# Level-shift and Huzinaga projectors in projection-based embedding

Projection-based embedding divides the occupied orbitals of a closed-shell system into an active set A and a frozen environment B, and optimises A under the condition that it be orthogonal to B. The level shift imposes this condition through a penalty of strength $\mu$. The Huzinaga operator builds it into the eigenvalue problem.

## Conventions

The basis consists of $N$ real, linearly independent atomic orbitals with overlap matrix $S$. The eigenvalues of a matrix $X$ in this basis are the roots of $\det(X-\lambda S)=0$. The $n_B$ doubly occupied environment orbitals are the columns of $C_B$, and the $n_A$ doubly occupied active orbitals are the columns of $C$, with $n_A+n_B<N$. Each set is orthonormal: $C_B^TSC_B=1$ and $C^TSC=1$. Define

$$P_B=C_BC_B^T,\qquad \gamma_B=2P_B,\qquad \gamma_A=2CC^T,\qquad s=C_B^TSC .$$

The matrix $P_BS$ projects onto the environment space, and $R$ denotes the $S$-orthogonal complement of that space. Since $P_B$ carries no occupation factor, the term $\mu SP_BS$ raises the expectation value of an environment orbital by $\mu$. The number of active electrons in the environment space is the leakage

$$q=\operatorname{tr}(\gamma_ASP_BS)=2\operatorname{tr}(s^Ts), \tag{1}$$

which vanishes if and only if $s=0$.

The energy is a function $W[\gamma_A]$ whose gradient is the symmetric Fock matrix, $\delta W=\operatorname{tr}(F\,\delta\gamma_A)$. An example is the Hartree–Fock energy expression evaluated at $\gamma_A+\gamma_B$. The constrained and the level-shifted energies are

$$E_\infty=\min_{s=0}W,\qquad E(\mu)=\min\,(W+\mu q), \tag{2}$$

both taken over orthonormal $C$. Thus $E(\mu)$ includes the projector term. The constrained minimum has orbitals $C_\infty$ and density matrix $\gamma_A^\infty$, and $F$ in the results below is evaluated there. The block $F_{BB}=C_B^TFC_B$ has eigenvalues $\beta_b$, the largest being $\beta_{\max}$.

Let $T$ be the kinetic-energy matrix and $\gamma_{AB}$ the density matrix of the normalised determinant formed from both sets of orbitals. The non-additive kinetic energy is defined as

$$T_{\rm nad}=\operatorname{tr}[T(\gamma_{AB}-\gamma_A-\gamma_B)].$$

## Statement

The results hold under either of two premises.

- **Premise I.** The matrix $F$ is fixed, $W=\operatorname{tr}(F\gamma_A)$, and the eigenvalues of $F$ restricted to $R$, in ascending order, satisfy $\varepsilon_1<\dots<\varepsilon_{n_A}<\varepsilon_{n_A+1}$.
- **Premise II.** The function $W$ is twice continuously differentiable. Its constrained minimum is attained at a single density matrix, where the second derivative along the constraint set is positive in every direction that changes $\gamma_A$.

**Level shift.** As $\mu\to\infty$,

$$E(\mu)=E_\infty-\frac{c}{\mu}+O(\mu^{-2}),\qquad q(\mu)=\frac{c}{\mu^2}+O(\mu^{-3}), \tag{3}$$

$$c=\operatorname{tr}(\gamma_A^\infty FP_BF)\ge0 . \tag{4}$$

A calculation at one finite shift therefore gives

$$E_\infty=E(\mu)+\mu\operatorname{tr}(\gamma_ASP_BS)+O(\mu^{-2}). \tag{5}$$

Because $E(\mu)$ already contains $\mu q$ once, the same result reads $E_\infty=W+2\mu q+O(\mu^{-2})$, with $W$ evaluated at the level-shifted solution.

**Huzinaga operator.** The symmetric matrix

$$H=F-SP_BF-FP_BS \tag{6}$$

has no elements between the environment space and $R$. It coincides with $F$ on $R$, and its eigenvalues on the environment space are $-\beta_b$. The constrained orbitals can be chosen as eigenvectors of $H$, with eigenvalues $\varepsilon_1,\dots,\varepsilon_{n_A}$ in ascending order. They lie below all environment levels of $H$ if and only if

$$\varepsilon_{n_A}<-\beta_{\max}. \tag{7}$$

**Kinetic energy.** For mutually orthogonal sets, $s=0$, the non-additive kinetic energy is zero. At a finite level shift,

$$T_{\rm nad}=\frac{2}{\mu}\operatorname{tr}(\gamma_A^\infty FP_BT)+O(\mu^{-2}). \tag{8}$$

## First derivation: block partitioning of the eigenvalue problem

This route uses Premise I and obtains the energy and the leakage separately, from eigenvalues and eigenvectors.

### Block form

Complete $C_B$ to a basis $U=(C_R,\,C_B)$ with $U^TSU=1$. Rotations within either set leave $P_B$ unchanged, so both diagonal blocks of $F$ can be taken diagonal. Then

$$U^TFU=\begin{pmatrix}F_{RR}&V^T\\V&F_{BB}\end{pmatrix},\qquad U^TSP_BSU=\begin{pmatrix}0&0\\0&1\end{pmatrix},$$

with $F_{RR}=\operatorname{diag}(\varepsilon_r)$, $F_{BB}=\operatorname{diag}(\beta_b)$ and $V=C_B^TFC_R$. The index $r$ runs over $R$, the index $a$ over its $n_A$ lowest levels, and $v$ over the remaining ones.

By Ky Fan's theorem, the minimum of the trace of a symmetric matrix over $n_A$ orthonormal vectors is the sum of its $n_A$ lowest eigenvalues. Orbitals with $s=0$ lie in $R$, so $E_\infty=2\sum_a\varepsilon_a$. Likewise $E(\mu)=2\sum_a\lambda_a$, where the $\lambda_a$ are the lowest eigenvalues of $F+\mu SP_BS$.

### The Huzinaga operator

In this basis, multiplication by the projector keeps the lower block row of $F$:

$$U^TSP_BFU=\begin{pmatrix}0&0\\V&F_{BB}\end{pmatrix}.$$

The term $FP_BS$ is the transpose. Subtracting both from $F$ removes each off-diagonal block once and the environment block twice:

$$U^THU=\begin{pmatrix}F_{RR}&0\\0&-F_{BB}\end{pmatrix}. \tag{9}$$

The spaces are decoupled whatever the size of $V$. The spectrum consists of the $\varepsilon_r$ and the $-\beta_b$, the first $n_A$ columns of $C_R$ are eigenvectors, and comparison of the two sets of levels gives (7).

### Eigenvalues with a level shift

Write an eigenvector of the shifted matrix as $(x,y)$, with $x$ in $R$ and $y$ in the environment space:

$$F_{RR}x+V^Ty=\lambda x,\qquad Vx+(F_{BB}+\mu)y=\lambda y .$$

Let $f$ be the spectral norm of $U^TFU$. By Weyl's inequality, $N-n_B$ eigenvalues lie within $f$ of zero and $n_B$ lie within $f$ of $\mu$. For $\mu>2f$ and $\lambda$ in the lower group, $F_{BB}+\mu-\lambda$ is positive definite, and the second equation gives

$$y=-(F_{BB}+\mu-\lambda)^{-1}Vx. \tag{10}$$

Insert this in the first equation and expand the inverse in $1/\mu$. With $G=V^TV$,

$$\left[F_{RR}-\frac{G}{\mu}+\frac{V^T(F_{BB}-\lambda)V}{\mu^2}+O(\mu^{-3})\right]x=\lambda x .$$

Each $\varepsilon_a$ is a simple eigenvalue of $F_{RR}$, so non-degenerate perturbation theory applies. Since $\lambda_a-\varepsilon_a=O(\mu^{-1})$, the $\lambda$ inside the bracket can be replaced by $\varepsilon_a$ at the order shown. Taking $-G/\mu$ to second order and the next term to first order gives

$$\lambda_a=\varepsilon_a-\frac{G_{aa}}{\mu}+\frac{d_a}{\mu^2}+O(\mu^{-3}),$$

$$d_a=\sum_bV_{ba}^2(\beta_b-\varepsilon_a)-\sum_{r\ne a}\frac{G_{ra}^2}{\varepsilon_r-\varepsilon_a}.$$

In the sum over $a$, the terms in which $r$ is also occupied cancel in pairs, because their denominators are antisymmetric. Hence

$$E(\mu)=E_\infty-\frac c\mu+\frac d{\mu^2}+O(\mu^{-3}), \tag{11}$$

$$c=2\sum_{a,b}V_{ba}^2,\qquad d=2\sum_{a,b}V_{ba}^2(\beta_b-\varepsilon_a)-2\sum_{a,v}\frac{G_{va}^2}{\varepsilon_v-\varepsilon_a}. \tag{12}$$

The $V_{ba}$ are the elements of $C_B^TFC_\infty$. Therefore $c=2\operatorname{tr}(C_\infty^TFP_BFC_\infty)$, which is (4).

### Leakage

Let $e_r$ be the unit vectors in $R$. Equation (10) shows that $y$ is of order $\mu^{-1}$, so the normalisation $|x|^2+|y|^2=1$ affects $x$ at order $\mu^{-2}$. The perturbed vector is

$$x_a=e_a+\frac1\mu\sum_{r\ne a}\frac{G_{ra}}{\varepsilon_r-\varepsilon_a}\,e_r+O(\mu^{-2}),$$

and (10) becomes

$$y_a=-\frac1\mu\left[1-\frac{F_{BB}-\varepsilon_a}{\mu}\right]Vx_a+O(\mu^{-3}).$$

On squaring, the two cross terms reproduce the two sums in $d_a$:

$$|y_a|^2=\frac{G_{aa}}{\mu^2}-\frac{2d_a}{\mu^3}+O(\mu^{-4}).$$

The vector $y_a$ is column $a$ of $s$. Equation (1) then gives $q=c/\mu^2-2d/\mu^3+O(\mu^{-4})$, which completes (3). Adding $\mu q$ to (11) cancels the term in $1/\mu$:

$$E(\mu)+\mu q=E_\infty-\frac d{\mu^2}+O(\mu^{-3}). \tag{13}$$

This is (5), together with the coefficient of its remainder.

### Kinetic energy

Collect the occupied orbitals in $D=(C,\,C_B)$, with Gram matrix

$$M=D^TSD=\begin{pmatrix}1&s^T\\s&1\end{pmatrix}.$$

For small $s$ this matrix is positive definite, and the columns of $DM^{-1/2}$ are orthonormal and span the occupied space. Hence $\gamma_{AB}=2DM^{-1}D^T$, whereas $\gamma_A+\gamma_B=2DD^T$, and

$$T_{\rm nad}=2\operatorname{tr}[(M^{-1}-1)D^TTD].$$

At $s=0$, $M$ is the unit matrix and $T_{\rm nad}=0$. To first order in $s$, $M^{-1}-1=-(M-1)$, so

$$T_{\rm nad}=-4\operatorname{tr}(s^TC_B^TTC)+O(s^2).$$

Substituting $s_{ba}=-V_{ba}/\mu+O(\mu^{-2})$ gives (8).

## Second derivation: Lagrange multipliers and the Hellmann–Feynman theorem

This route uses Premise II. The Fock matrix may depend on $\gamma_A$, and no eigenvalue is expanded.

### The constrained minimum

Introduce a symmetric multiplier matrix $\eta$ for orthonormality and an $n_B\times n_A$ matrix $\Lambda$ for the condition $s=0$:

$$L=W-2\operatorname{tr}[\eta(C^TSC-1)]-4\operatorname{tr}(\Lambda^TC_B^TSC).$$

Since $\delta W=4\operatorname{tr}(\delta C^TFC)$, stationarity with respect to $C$ requires

$$FC=SC\eta+SC_B\Lambda. \tag{14}$$

Multiplication by $C_B^T$, with $s=0$, determines the multiplier:

$$\Lambda_\infty=C_B^TFC_\infty. \tag{15}$$

Putting it back in (14) gives $(F-SP_BF)C_\infty=SC_\infty\eta$. The constraint implies $P_BSC_\infty=0$, so the term $-FP_BS$ can be added to the operator without altering the equation. The operator becomes the symmetric matrix (6), and

$$HC_\infty=SC_\infty\eta .$$

A rotation among the active orbitals leaves $\gamma_A$ unchanged and diagonalises $\eta$, whose eigenvalues are the $\varepsilon_a$.

On the environment orbitals, $P_BSC_B=C_B$ gives

$$HC_B=FC_B-SC_BF_{BB}-FC_B=-SC_BF_{BB}.$$

The environment space is thus invariant, with eigenvalues $-\beta_b$, and (7) follows by comparing levels. For any vectors $z,z'$ in $R$ one has $C_B^TSz=0$, and therefore $z^THC_B=0$ and $z^THz'=z^TFz'$. This proves the statement about $H$.

### The penalty as a perturbed constraint

Stationarity of $W+\mu q$ over orthonormal orbitals requires

$$FC+\mu SC_Bs=SC\eta .$$

Define $t=1/\mu$ and $\Lambda=-\mu s$. The condition then takes the form (14), accompanied by

$$s+t\Lambda=0. \tag{16}$$

Equations (14) and (16) are regular at $t=0$, where they describe the constrained problem.

To apply the implicit function theorem, choose local coordinates for the active space near $\gamma_A^\infty$, with one orthonormal set $C$ assigned to each space. Let $J$ be the derivative of $s$ in these coordinates, and $K$ the Hessian of $W-4\operatorname{tr}(\Lambda_\infty^Ts)$. The matrix $J$ has full row rank, because mixing environment orbital $b$ into active orbital $a$ changes $s_{ba}$ independently of the other elements. A null vector $(\xi,\delta\Lambda)$ of the Jacobian at $t=0$ obeys

$$K\xi-4J^T\delta\Lambda=0,\qquad J\xi=0 .$$

These equations imply $\xi^TK\xi=0$ for a direction $\xi$ tangent to the constraint set. Premise II forces $\xi=0$, and the rank of $J$ then forces $\delta\Lambda=0$. The Jacobian is invertible, so there is a locally unique, continuously differentiable branch of solutions with

$$C=C_\infty+O(t),\qquad \Lambda=\Lambda_\infty+O(t).$$

For large $\mu$ the minimiser in (2) lies on this branch. Indeed, $C_\infty$ is a trial solution with zero penalty, so $E(\mu)\le E_\infty$. The orthonormal sets $C$ form a compact set on which $W$ has a lower bound $W_0$, and so $\mu q\le E_\infty-W_0$. Every limit point of the minimisers therefore has $s=0$ and $W\le E_\infty$, which identifies its density matrix as $\gamma_A^\infty$. Finally, $\eta=C^TFC+\mu s^Ts$ stays bounded, so $\Lambda=C_B^TFC-s\eta$ tends to $\Lambda_\infty$.

Equation (16) now gives

$$s=-\frac{\Lambda_\infty}{\mu}+O(\mu^{-2}),\qquad q=\frac{2\operatorname{tr}(\Lambda_\infty^T\Lambda_\infty)}{\mu^2}+O(\mu^{-3}). \tag{17}$$

By (15), the numerator is $\operatorname{tr}(\gamma_A^\infty FP_BF)=c$. The coefficient $c$ is thus twice the sum of the squared multipliers that enforce orthogonality.

### Integration over the shift

The function $W+\mu q$ is stationary with respect to the orbitals, and the orthonormality condition does not involve $\mu$. The Hellmann–Feynman theorem therefore leaves the explicit derivative:

$$\frac{dE}{d\mu}=q(\mu).$$

Along the branch, $W\to E_\infty$ and $\mu q\to0$, so $E(\mu)\to E_\infty$. Integration with (17) gives

$$E_\infty-E(\mu)=\int_\mu^\infty q(\mu')\,d\mu'=\frac c\mu+O(\mu^{-2}).$$

This proves (3) and (4). Equation (17) also gives $\mu q=c/\mu+O(\mu^{-2})$, so the integral equals $\mu q$ up to $O(\mu^{-2})$, which is (5). Since $q\ge0$, the energy $E(\mu)$ approaches its limit monotonically from below.

### Kinetic energy from occupation numbers

Let $\Psi_A$ be a normalised state of $2n_A$ electrons built from orbitals in $R$, and let $a^\dagger_{b\uparrow}$ and $a^\dagger_{b\downarrow}$ create electrons in environment orbital $b$. The combined state is

$$\Psi=\prod_ba^\dagger_{b\uparrow}a^\dagger_{b\downarrow}\,\Psi_A .$$

In an orthonormal basis adapted to the two spaces, the kinetic-energy operator has a part within $R$, a part within B, and terms that move one electron between them. The last terms change the number of electrons in B, which is $2n_B$ in $\Psi$, so their expectation value is zero. The first two parts give $\operatorname{tr}(T\gamma_A)$ and $\operatorname{tr}(T\gamma_B)$. Hence $T_{\rm nad}=0$.

For a determinant with $s\ne0$, split the active orbitals as $C=C_\perp+C_Bs$. By the Pauli principle the second part drops out of $\Psi$, since the environment orbitals are filled. The columns of $C_\perp$ lie in $R$ and satisfy $C_\perp^TSC_\perp=1-s^Ts$. The additivity just proved gives

$$T_{\rm nad}=2\operatorname{tr}(C_\perp^TTC_\perp)-2\operatorname{tr}(C^TTC)+O(s^2)=-4\operatorname{tr}(s^TC_B^TTC)+O(s^2).$$

Inserting (17) and (15) yields (8).

## What each route assumes

**Both routes** use a finite basis with positive definite $S$, real closed-shell orbitals, and environment orbitals that are orthonormal and independent of $\mu$. Both keep the projector term in $E(\mu)$. Neither assumes that the environment orbitals are eigenvectors of $F$.

**The partitioning route** assumes that $F$ does not respond to $\gamma_A$, that the occupied levels in $R$ are simple, and that a gap separates them from the empty ones. The elimination of $y$ is guaranteed for $\mu>2f$, and the expansion takes $G/\mu$ as small compared with the level spacings in its denominators. In return it supplies the coefficient $d$ in (12). Its proof of (9) uses the block form alone and holds for any symmetric $F$. Its kinetic-energy argument assumes a single determinant.

**The variational route** assumes a smooth energy, a unique non-degenerate constrained minimum, and orbitals that are stationary at each $\mu$. The Hellmann–Feynman step rests on that stationarity. The route covers self-consistent energies and gives the order of the remainder in (5) without its coefficient. For a nonlinear $W$, selecting the orbitals as the lowest eigenvectors of $H$ requires (7) and the further premise that they are the lowest levels of $F$ in $R$. Its proof that $T_{\rm nad}=0$ holds for a correlated $\Psi_A$ as well.

Premise I implies Premise II. With fixed $F$, the gap makes the minimum unique, and rotating orbital $a$ into orbital $v$ by a small angle $\kappa$ raises $W$ by $2(\varepsilon_v-\varepsilon_a)\kappa^2$ at leading order. This argument needs no spacing between occupied levels, so the second route also covers degenerate ones.

**The choice of environment orbitals** fixes $c$. If $FC_B=SC_BF_{BB}$, then $\Lambda_\infty=0$, the constrained solution satisfies (14) and (16) for every $t$, and $E(\mu)=E_\infty$ for all sufficiently large $\mu$. Suppose instead that one active and one environment orbital are formed by rotating the two lowest eigenvectors of a fixed $F$, with level spacing $\Delta$, through an angle $\theta$. Their coupling has magnitude $|\Delta\sin\theta\cos\theta|$, and $c=\tfrac12\Delta^2\sin^22\theta$. Localising the occupied orbitals by such a rotation thus produces a $1/\mu$ error.

**The zero of energy** enters condition (7). Replacing $F$ by $F+\sigma S$ leaves $c$ and $E(\mu)-E_\infty$ unchanged, but it replaces $H$ by $H+\sigma S-2\sigma SP_BS$. The active levels move to $\varepsilon_a+\sigma$ and the environment levels to $-\beta_b-\sigma$. Their order is the one required by (7) for

$$\sigma<\sigma^*=-\tfrac12(\varepsilon_{n_A}+\beta_{\max}). \tag{18}$$

## Model: a hydroxyl group on a silicon oxide surface

Take six normalised functions along a chain H–O–Si–O: $\chi_1$ on hydrogen, $\chi_2$ and $\chi_3$ on the hydroxyl oxygen, $\chi_4$ and $\chi_5$ on silicon, and $\chi_6$ on an oxygen of the oxide. The matrix $F$ is fixed. All parameters in the table are assumed, and the results are those of this model. Off-diagonal elements not listed or fixed by symmetry are zero.

| Element | Assumed value |
|---|---|
| $F_{11}$ | −10 eV |
| $F_{22}=F_{33}$ | −14 eV |
| $F_{44}=F_{55}$ | −8 eV |
| $F_{66}$ | −18 eV |
| $F_{12}$ | −8 eV |
| $F_{34}=F_{56}$ | −7 eV |
| $F_{23}=F_{45}$ | −2 eV |
| $S_{12}=S_{34}=S_{56}$ | 0.25 |

The environment is one Si–O bond orbital proportional to $\chi_5+\rho\chi_6$, with an assumed ratio $\rho$ = 4. The active set holds the two bond pairs of the hydroxyl oxygen, so $n_A=2$ and $n_B=1$.

The environment orbital has $\beta$ = -18.53 eV. The Huzinaga operator has occupied levels at -17.37 eV and -14.64 eV, a lowest empty level at -7.02 eV, and its environment level at 18.53 eV. Premise I and condition (7) are satisfied. By (18), the environment level meets the upper occupied level when the zero of energy is moved by $\sigma^*$ = 16.58 eV.

The constrained energy is $E_\infty$ = -64.004 eV. Equation (12) gives $c$ = 0.0470 eV² and $d$ = −0.162 eV². Diagonalising $F+\mu SP_BS$ gives the following errors, each listed beside its leading term from (11) or (13).

| $\mu$ (eV) | $E(\mu)-E_\infty$ (meV) | $-c/\mu$ (meV) | $E(\mu)+\mu q-E_\infty$ (meV) | $-d/\mu^2$ (meV) |
|---|---|---|---|---|
| 10 | −7.32 | −4.70 | 4.23 | 1.62 |
| 100 | −0.487 | −0.470 | 0.0175 | 0.0162 |
| 1000 | −0.0472 | −0.0470 | 1.64 × 10⁻⁴ | 1.62 × 10⁻⁴ |

At the largest shift, both errors agree with their leading terms to within 2 percent. The uncorrected energy lies below $E_\infty$ in every row, as (2) requires. Since $d$ is negative in this model, (13) places the corrected energy above $E_\infty$ at large $\mu$.

How large must the shift be before the leading terms describe the errors? The plot shows the magnitudes of the uncorrected and corrected errors against $\mu$, beside $c/\mu$ and $-d/\mu^2$, for the tabulated $F$ and $S$ and $\rho$ = 4. Both errors far exceed these terms near $\mu=\varepsilon_2-\beta$ = 3.9 eV, where the shifted environment level $\beta+\mu$ passes the upper active level, and only well above that value do they fall as $1/\mu$ and $1/\mu^2$, respectively.

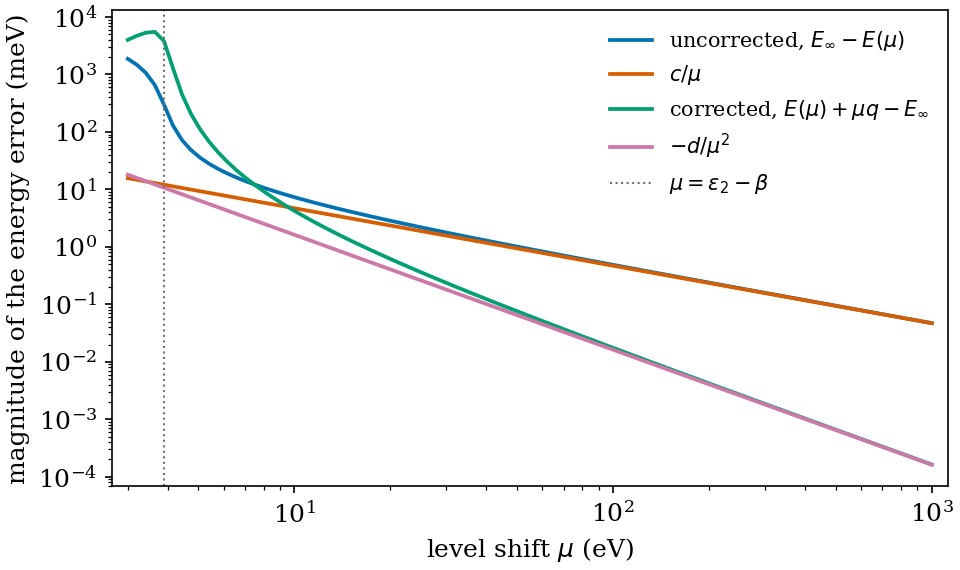

